# Weiss self-consistency and the Curie temperature for spin $S$

## 1. Premises and conventions

**P1. Lattice.** $N$ spins of length $S=\tfrac12,1,\tfrac32,\dots$ occupy a periodic lattice with $n$ sites per volume. Each site has $z$ nearest neighbours, so there are $Nz/2$ bonds $\langle ij\rangle$. Spin operators are measured in units of $\hbar$. The Cartesian component $S^z$ has eigenvalues $\nu=-S,\dots,S$.

**P2. Hamiltonian.** With each bond counted once and a temperature-independent coupling $J>0$,

$$\mathcal H=-2J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-h\sum_i S_i^z,\qquad h=g\mu_B B. \tag{1}$$

The magnetic moment of a site is $-g\mu_B\mathbf S_i$ with $g>0$. The applied field has magnitude $B$ and points along the negative $z$ axis, so $h\ge0$. The model has no anisotropy and no dipolar interaction, hence no demagnetising field. Units are SI, with $B=\mu_0H$ for the applied field.

**P3. Ensemble.** The system is in canonical equilibrium at a temperature $T>0$.

**P4. Mean-field approximation.** The equilibrium state is replaced by the product state $\rho=\rho_1\otimes\dots\otimes\rho_N$ of lowest free energy.

The factor 2 in (1) belongs to the definition of $J$. The same Hamiltonian written as $-J'\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ has $J'=2J$.

## 2. Variational principle

For any density matrix $\rho$ define

$$F[\rho]=\mathrm{Tr}\,\rho\mathcal H-k_BT\,\eta(\rho),\qquad \eta(\rho)=-\mathrm{Tr}\,\rho\ln\rho . \tag{2}$$

Here $\eta$ is the entropy in units of $k_B$. Klein's inequality states that, for density matrices $\rho$ and $\rho'$ with $\rho'$ of full rank,

$$\mathrm{Tr}\,\rho\,(\ln\rho-\ln\rho')\ge0, \tag{3}$$

with equality precisely when $\rho=\rho'$.

Take for $\rho'$ the canonical state $\rho_{\rm eq}=e^{(F_{\rm eq}-\mathcal H)/k_BT}$, where $F_{\rm eq}$ is the equilibrium free energy. Then $\mathcal H=F_{\rm eq}-k_BT\ln\rho_{\rm eq}$, and (2) becomes

$$F[\rho]=F_{\rm eq}+k_BT\,\mathrm{Tr}\,\rho\,(\ln\rho-\ln\rho_{\rm eq})\ge F_{\rm eq}.$$

Every trial state thus gives an upper bound on $F_{\rm eq}$. P4 selects the lowest bound that a product state can give.

## 3. Reduction to one site

Let $\mathbf s_i=\mathrm{Tr}\,\rho_i\mathbf S_i$. In a product state $\langle\mathbf S_i\cdot\mathbf S_j\rangle=\mathbf s_i\cdot\mathbf s_j$ for $i\ne j$, and the entropies of the sites add. Therefore

$$F=-2J\sum_{\langle ij\rangle}\mathbf s_i\cdot\mathbf s_j-h\sum_i s_i^z-k_BT\sum_i\eta(\rho_i). \tag{4}$$

Insert the identity $-2\,\mathbf s_i\cdot\mathbf s_j=|\mathbf s_i-\mathbf s_j|^2-|\mathbf s_i|^2-|\mathbf s_j|^2$. Each site belongs to $z$ bonds, so each $|\mathbf s_i|^2$ occurs $z$ times:

$$F=J\sum_{\langle ij\rangle}|\mathbf s_i-\mathbf s_j|^2+\sum_i\Big[-zJ|\mathbf s_i|^2-hs_i^z-k_BT\,\eta(\rho_i)\Big]. \tag{5}$$

Since $J>0$, the first sum is non-negative, and it vanishes when all sites are in the same state. The second sum consists of $N$ independent copies of one function. Putting every site into the same state that minimises the bracket therefore minimises both sums at once. **The best product state is uniform.**

A rotation of the one-site state changes neither $\eta$ nor $|\mathbf s|$. For $h>0$ the term $-hs^z$ then puts $\mathbf s$ along the positive $z$ axis. For $h=0$ all directions have the same free energy, and we choose this one. Define the reduced magnetisation $m$ and the magnetisation $M$ along the field:

$$m=\frac{s^z}{S},\qquad 0\le m\le1,\qquad M=ng\mu_BS\,m .$$

It remains to maximise $\eta$ at fixed $m$, and then to minimise the bracket over $m$.

## 4. The Brillouin function

Introduce the family of one-site states $\rho_x=e^{xS^z/S}/Z_S(x)$ with real $x$. The normalisation is a geometric series of $2S+1$ terms with ratio $e^{x/S}$:

$$Z_S(x)=\sum_{\nu=-S}^{S}e^{x\nu/S}=\frac{\sinh px}{\sinh qx},\qquad p=\frac{2S+1}{2S},\quad q=\frac1{2S}. \tag{6}$$

The mean of $S^z/S$ in $\rho_x$ is $d\ln Z_S/dx$. This defines the Brillouin function

$$B_S(x)=\frac{2S+1}{2S}\coth\frac{(2S+1)x}{2S}-\frac1{2S}\coth\frac{x}{2S}. \tag{7}$$

### (a) Monotonicity

A second derivative of $\ln Z_S$ gives the variance of $S^z/S$ in $\rho_x$. All weights are positive, so $B_S'(x)>0$. The function is odd, and it tends to 1 as $x\to\infty$, where the level $\nu=S$ takes all the weight. Hence each $m$ with $0\le m<1$ corresponds to a single $x\ge0$ with $B_S(x)=m$.

### (b) Small argument

Use $\coth u=1/u+u/3-u^3/45+O(u^5)$ in (7). The poles cancel and leave

$$B_S(x)=\frac{p^2-q^2}{3}\,x-\frac{p^4-q^4}{45}\,x^3+O(x^5).$$

With $p^2-q^2=(S+1)/S$ and $p^2+q^2=(2S^2+2S+1)/(2S^2)$,

$$B_S(x)=b_1x-b_3x^3+O(x^5),\qquad b_1=\frac{S+1}{3S},\quad b_3=\frac{(S+1)(2S^2+2S+1)}{90S^3}. \tag{8}$$

### (c) Large argument

Write $\nu=S-l$ and $y=e^{-x/S}$. The level $l=0,\dots,2S$ has weight proportional to $y^l$, so

$$1-B_S(x)=\frac1S\,\frac{\sum_l l\,y^l}{\sum_l y^l}=\frac1S\,e^{-x/S}+O(e^{-2x/S}). \tag{9}$$

### (d) Concavity

Since $(\coth u)''=2\cosh u/\sinh^3u$,

$$B_S''(x)=\frac{2}{x^3}\big[\varphi(px)-\varphi(qx)\big],\qquad \varphi(u)=\frac{u^3\cosh u}{\sinh^3u}.$$

The logarithmic derivative of $\varphi$ is $3/u+\tanh u-3\coth u$. Multiply it by $-u\sinh u\cosh u$ and expand in powers of $u$:

$$-u\sinh u\cosh u\,\frac{\varphi'}{\varphi}=u(\cosh2u+2)-\frac32\sinh2u=\sum_{l=2}^{\infty}\frac{(l-1)(2u)^{2l+1}}{(2l+1)!}.$$

Every term is positive for $u>0$, so $\varphi$ decreases strictly. As $p>q$, it follows that $B_S''(x)<0$ for $x>0$.

Next consider $B_S(x)/x$, whose derivative is $(xB_S'-B_S)/x^2$. The numerator vanishes at $x=0$ and has the derivative $xB_S''<0$, so it is negative for $x>0$. Hence **$B_S(x)/x$ decreases strictly from $b_1$ to 0** as $x$ runs from 0 to $\infty$.

## 5. The self-consistency equation

Let $\rho$ be any one-site state with reduced magnetisation $m<1$, and choose $x$ such that $B_S(x)=m$. Apply (3) with $\rho'=\rho_x$:

$$\eta(\rho)\le-\mathrm{Tr}\,\rho\ln\rho_x=\ln Z_S(x)-xm .$$

Equality holds for $\rho=\rho_x$, which is therefore the state of largest entropy at fixed $m$. The bracket in (5) becomes the free energy per site

$$f(m)=-zJS^2m^2-hSm+k_BT\big[xm-\ln Z_S(x)\big],\qquad x=B_S^{-1}(m). \tag{10}$$

The last bracket has the derivative $x+[m-B_S(x)]\,dx/dm=x$. Thus

$$f'(m)=k_BT\,x-2zJS^2m-hS. \tag{11}$$

At the lower end $f'(0)=-hS\le0$. At the upper end $x\to\infty$, so $f'\to+\infty$. The minimum of $f$ is therefore a stationary point with $m<1$. Solve $f'=0$ for $x$ and insert the result into $m=B_S(x)$:

$$\boxed{\,m=B_S\!\left(\frac{2zJS^2m+hS}{k_BT}\right)} \tag{12}$$

This is the Weiss self-consistency equation. Its argument equals $g\mu_BS(B+B_W)/k_BT$ with the Weiss field

$$B_W=\frac{2zJS}{g\mu_B}\,m .$$

Each spin thus has the thermal state of a free spin in the field $B+B_W$, and $B_W$ is fixed by the mean spin of its $z$ neighbours.

For $h>0$, the right side of (12) minus $m$ is a concave function of $m$, positive at $m=0$ and negative at $m=1$. It has a single zero in between, which is the minimum of $f$.

## 6. The Curie temperature

Set $h=0$. Then $m=0$ solves (12) at every temperature. The right side of (12) has the slope $2zJS^2b_1/k_BT$ at the origin. Define $T_c$ as the temperature at which this slope is 1. With $b_1$ from (8),

$$\boxed{\,k_BT_c=\frac23\,zJ\,S(S+1)} \tag{13}$$

Put $t=T/T_c$. Using $2zJS^2=k_BT_c/b_1$ and $m=B_S(x)$, rewrite (11) as

$$f'(m)=\frac{k_BT_c}{b_1}\,x\left[b_1t-\frac{B_S(x)}{x}\right]. \tag{14}$$

By Section 4(d) the bracket increases strictly with $x$, from $b_1(t-1)$ to $b_1t$. There are two cases.

- **$t\ge1$.** The bracket is positive for all $x>0$. The free energy increases with $m$, and its minimum is at $m=0$.
- **$t<1$.** The bracket changes sign once, from negative to positive. The free energy first falls and then rises, so its minimum is at the single positive root. The solution $m=0$ is a local maximum.

A spontaneous magnetisation therefore exists for $T<T_c$ and is absent for $T\ge T_c$: $T_c$ is the Curie temperature of the mean-field model. Eliminating $J$ between (12) and (13) gives, at $h=0$,

$$\boxed{\,m=B_S\!\left(\frac{3S}{S+1}\,\frac{T_c}{T}\,m\right)} \tag{15}$$

For a given $S$, the curve of $m$ against $T/T_c$ is the same for all $z$ and $J$.

## 7. Limits of the spontaneous magnetisation

### Just below $T_c$

By (14) the positive root obeys $B_S(x)/x=b_1t$, and so $m=b_1tx$. As $t\to1$ from below, this root tends to $x=0$. Insert (8):

$$b_1-b_3x^2+O(x^4)=b_1t\quad\Longrightarrow\quad x^2=\frac{b_1}{b_3}(1-t)+O\big((1-t)^2\big).$$

Then $m^2=(b_1^3/b_3)(1-t)$ to leading order, that is,

$$m^2=\frac{10}{3}\,\frac{(S+1)^2}{2S^2+2S+1}\,(1-t)+O\big((1-t)^2\big). \tag{16}$$

The magnetisation vanishes continuously, as $(T_c-T)^{\beta}$ with $\beta=\tfrac12$.

### Low temperature

As $t\to0$, the condition $B_S(x)/x=b_1t$ forces $x\to\infty$, so $m\to1$. Define

$$\Delta=2zJS=\frac{3k_BT_c}{S+1},\qquad \theta=\frac{\Delta}{k_BT}.$$

The energy $\Delta$ is the level spacing of one spin in the Weiss field at $m=1$. In this notation $x/S=\theta m$, and (9) gives

$$1-m\simeq\frac1S\,e^{-\theta}\,e^{\theta(1-m)} .$$

Here $\simeq$ means that the ratio of the two sides tends to 1. Once $m>\tfrac12$, (9) shows that $1-m=O(e^{-\theta/2})$. Hence $\theta(1-m)\to0$, the last factor tends to 1, and

$$1-m\simeq\frac1S\exp\!\left(-\frac{3}{S+1}\,\frac{T_c}{T}\right),\qquad T\to0. \tag{17}$$

## 8. Susceptibility above $T_c$

Define the dimensionless zero-field susceptibility $\chi=\partial M/\partial H=\mu_0\,\partial M/\partial B$ at $B=0$. Differentiate (12) with respect to $h$ at fixed $T$:

$$\frac{\partial m}{\partial h}=\frac{B_S'(x)}{k_BT}\left(S+2zJS^2\,\frac{\partial m}{\partial h}\right).$$

For $T>T_c$ and $h=0$ the solution has $x=0$, where $B_S'=b_1$. With $2zJS^2b_1=k_BT_c$ and $b_1S=(S+1)/3$,

$$\left(1-\frac{T_c}{T}\right)\frac{\partial m}{\partial h}=\frac{S+1}{3k_BT}.$$

From $M=ng\mu_BSm$ and $h=g\mu_BB$ we have $\chi=\mu_0n(g\mu_B)^2S\,\partial m/\partial h$. The result is the Curie–Weiss law

$$\boxed{\,\chi=\frac{C}{T-T_c},\qquad C=\frac{\mu_0n\,g^2\mu_B^2\,S(S+1)}{3k_B}} \tag{18}$$

The Curie constant $C$ does not contain $J$. For $J\to0$, (18) reduces to the Curie law $\chi=C/T$ of free spins. The inverse susceptibility is linear in $T$ and vanishes at the same $T_c$ at which order sets in. Thus $\chi$ diverges as $(T-T_c)^{-\gamma}$ with $\gamma=1$.

## 9. Ising spins

Keep the lattice, P3 and P4. Replace the spins by variables $\sigma_i=\pm1$, and (1) by the zero-field Hamiltonian

$$\mathcal H_I=-J_I\sum_{\langle ij\rangle}\sigma_i\sigma_j,\qquad J_I>0. \tag{19}$$

A product state is fixed by the means $m_i=\langle\sigma_i\rangle$, with probabilities $(1\pm m_i)/2$ for $\sigma_i=\pm1$. The identity $-m_im_j=\tfrac12[(m_i-m_j)^2-m_i^2-m_j^2]$ shows, as in Section 3, that the minimum is uniform. With $z/2$ bonds per site,

$$f_I(m)=-\frac12zJ_Im^2+k_BT\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right].$$

This function is even, so take $m\ge0$. Its derivative is $f_I'=-zJ_Im+k_BT\,\mathrm{artanh}\,m$. Setting it to zero gives

$$\boxed{\,m=\tanh\frac{zJ_Im}{k_BT},\qquad k_BT_c=zJ_I} \tag{20}$$

To justify the value of $T_c$, note that $B_{1/2}(x)=2\coth2x-\coth x=\tanh x$ and that $3S/(S+1)=1$ for $S=\tfrac12$. So (20) is (15) at $S=\tfrac12$, and Sections 6 and 7 apply. In particular (16) becomes $m^2\simeq3(1-t)$.

The two coupling conventions agree. With $\sigma_i=2S_i^z$, the term $-2JS_i^zS_j^z$ equals $-(J/2)\sigma_i\sigma_j$, so $J_I=J/2$. Equation (13) at $S=\tfrac12$ gives $k_BT_c=zJ/2=zJ_I$.

For low temperature put $\delta=1-m$ and $\epsilon=e^{-2/t}$. Since $1-\tanh u=2e^{-2u}/(1+e^{-2u})$, equation (20) reads

$$\delta=\frac{2\epsilon\,e^{2\delta/t}}{1+\epsilon\,e^{2\delta/t}} .$$

Section 7 showed that $\delta/t\to0$, so $\delta\simeq2\epsilon$. Insert this on the right side. The exponential becomes $1+4\epsilon/t$ and the denominator $1+\epsilon$, to first order in $\epsilon$. Therefore

$$\boxed{\,1-m=2e^{-2T_c/T}\left[1+\left(\frac{4T_c}{T}-1\right)e^{-2T_c/T}+O\!\left(\frac{\epsilon^2}{t^2}\right)\right]} \tag{21}$$

The bracket tends to 1 as $T\to0$, so $1-m\simeq2e^{-2T_c/T}$, in agreement with (17). The activation energy $2k_BT_c=2zJ_I$ is the cost in (19) of reversing one spin among $z$ aligned neighbours.

## 10. Range of validity

Equations (12)–(18) follow from P1–P4, and (20)–(21) from the same premises with (19) in place of (1). They describe the best product state, whose free energy bounds $F_{\rm eq}$ from above. Equations (15)–(17) require $h=0$ and, for $m>0$, $T<T_c$. Equation (18) requires $T>T_c$ and the limit $B\to0$.

Suppose further shells $r$, with $z_r$ neighbours and couplings $J_r\ge0$, are added to (1). The step from (4) to (5) then holds shell by shell, and $zJ$ is replaced throughout by $zJ+\sum_rz_rJ_r$. A Curie temperature fixes this sum. Extracting a single $J$ from it rests on the nearest-neighbour premise in P2.

## 11. Illustration: the nearest-neighbour coupling of EuO

**Data.** The compiled values for EuO are the Curie temperature $T_c$ = 69.3 K (arXiv:1003.2039) and the lattice constant $a$ = 5.144 Å of the rock-salt structure (Söllinger 2010).

**Model.** Place a spin $S=\tfrac72$ on each Eu site. Assume the Hamiltonian (1) with nearest-neighbour coupling, and assume $g$ = 2. Identify the measured Curie temperature with (13). All results below are those of this mean-field model.

**Lattice.** The cation sites of rock salt form an fcc lattice. The nearest neighbours of a site lie at $\tfrac a2(\pm1,\pm1,0)$ and its permutations, so $z=12$. The cubic cell contains four sites, so $n=4/a^3$ = 2.94 × 10²⁸ m⁻³.

**Ordered phase.** The level spacing at saturation is $\Delta$ = 3.98 meV. It corresponds to a Weiss field $B_W=\Delta/g\mu_B$ = 34.4 T. The saturation magnetisation $M_0=ng\mu_BS$ is given by $\mu_0M_0$ = 2.40 T. The table lists the positive root of (15) for $S=\tfrac72$, together with the leading terms of the two limits.

The reduced temperature $T/T_c$ runs over almost the whole ordered phase in the figure, which shows the same three results at fixed $S=\tfrac72$. The root of (15) follows (17) near saturation and approaches the square-root law (16) as it falls to zero at $T_c$. In between, both limiting forms overestimate $m$, and (16) even exceeds the saturation value $m=1$ below $T/T_c$ = 0.52.

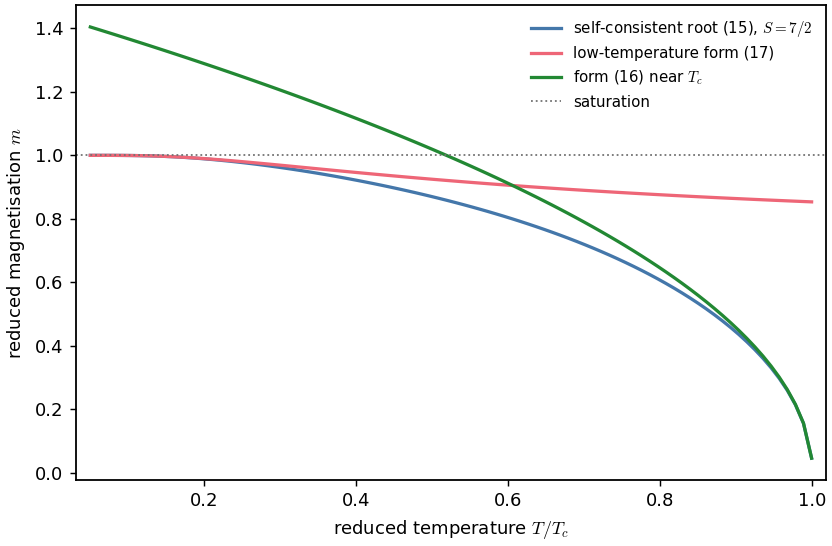

| $T/T_c$ | $T$ (K) | $m$ from (15) | $m$ from (17) | $m$ from (16) |
|---|---|---|---|---|
| 0.2 | 13.9 | 0.9890 | 0.9898 | – |
| 0.5 | 34.6 | 0.8697 | 0.9247 | – |
| 0.8 | 55.4 | 0.6062 | – | 0.6445 |
| 0.99 | 68.6 | 0.1437 | – | 0.1441 |

**Paramagnetic phase.** Equation (18) gives $C$ = 4.83 K. At $T$ = 300 K the susceptibility is $\chi$ = 0.0209.

**Coupling.** For $z=12$ and $S=\tfrac72$, the ratio $k_BT_c/J=\tfrac23zS(S+1)$ equals 126. Invert (13):

$$J=\frac{3k_BT_c}{2zS(S+1)}. \tag{22}$$

This expression contains neither $g$ nor $a$. In the convention (1), the nearest-neighbour coupling with which the mean-field model reproduces the Curie temperature of EuO is

**$J/k_B$ = 0.550 K, or $J$ = 0.0474 meV.**